You want a sample in which the drift velocity $v_d$ of hot electrons grows as the square root of the field $E$ over a range of fields. Two numbers decide: the lattice thermal energy $k_BT$ in units of $ms^2$, and the field $r=\mu_0E/s$, with $m$ the electron mass, $s$ the sound speed and $\mu_0$ the low-field mobility. The map comes from a kinetic model with one isotropic band, scattering by acoustic phonons only and no collisions between electrons. The exponent is the local slope $d\ln v_d/d\ln E$. The model needs phonon energies below $k_BT$, so its valid region lies below the red curve, where the blue lines stop. Far above the curve the slope doesn't settle at one half; it passes through and keeps falling.

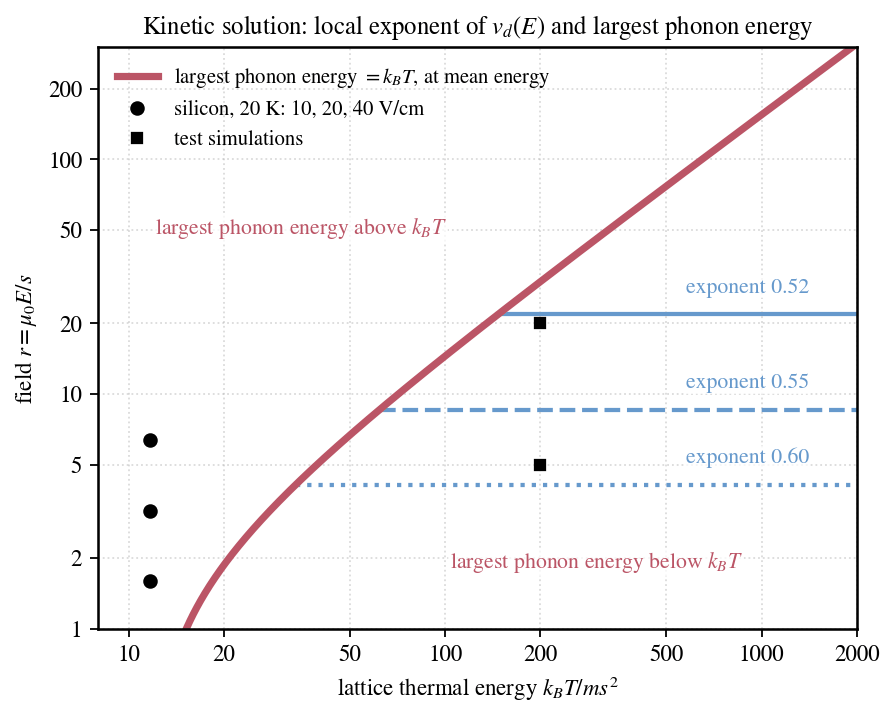

**1. Can a different field bring silicon at 20 K into the valid region?**

No. Changing the field moves the black circles vertically, and the red curve stays to their right all the way down to $r=1$. At still weaker fields Ohm's law takes over, with exponent 1. The sample or its temperature must change. (The circles rest on rough typical silicon parameters.)

**2. At 20 K you can have a material with half silicon's mass or one with half its sound speed. Which can come down to exponent 0.60 within the valid region?**

Silicon sits at $k_BT/ms^2=11.7$. Half the mass gives 23; half the sound speed gives 47, because $s$ enters squared. Compare both with the left end of the dotted line: only one lies beyond it. For that material, set the field between the dotted line and the red curve, near $r=5$. The margin is thin, since the red curve marks a gradual change.

**3. What ratio gives a full decade of field with exponents between 0.55 and 0.50?**

The decade starts at the dashed line, near $r=8.6$, and must end at the red curve, near $r=86$. Go across at that height and down to the axis: $k_BT/ms^2\approx550$. At 200, where the black squares stand, the same window spans only a factor of about 3.5.

**4. To bring the start of the dashed line within reach, should you warm silicon or choose a material with smaller $ms^2$?**

The dashed line begins near a ratio of 60, about five times silicon's value at 20 K. Either route gets there, but they produce electrons of very different energy.

The largest phonon an electron can exchange has energy $2mvs$, where $v$ is the electron's speed. Setting this equal to $k_BT$ gives the mean electron energy on the red curve:

$$\frac{\varepsilon}{k_BT}=\frac18\,\frac{k_BT}{ms^2}\approx\frac{60}{8}=7.5 .$$

- **Warm silicon to about 103 K:** $k_BT=8.8$ meV, so $\varepsilon\approx66$ meV. That is enough to emit intervalley phonons, whose effective energies in silicon are roughly 12 to 60 meV. Acoustic phonons then no longer control the cooling, and the map fails.
- **Stay at 20 K and cut $ms^2$ fivefold:** $k_BT=1.72$ meV, so $\varepsilon\approx13$ meV.

Choose the second: light electrons, slow sound and a cold lattice. Then check that the candidate's optical and intervalley phonons lie well above 13 meV, and that it is pure enough for acoustic scattering to dominate.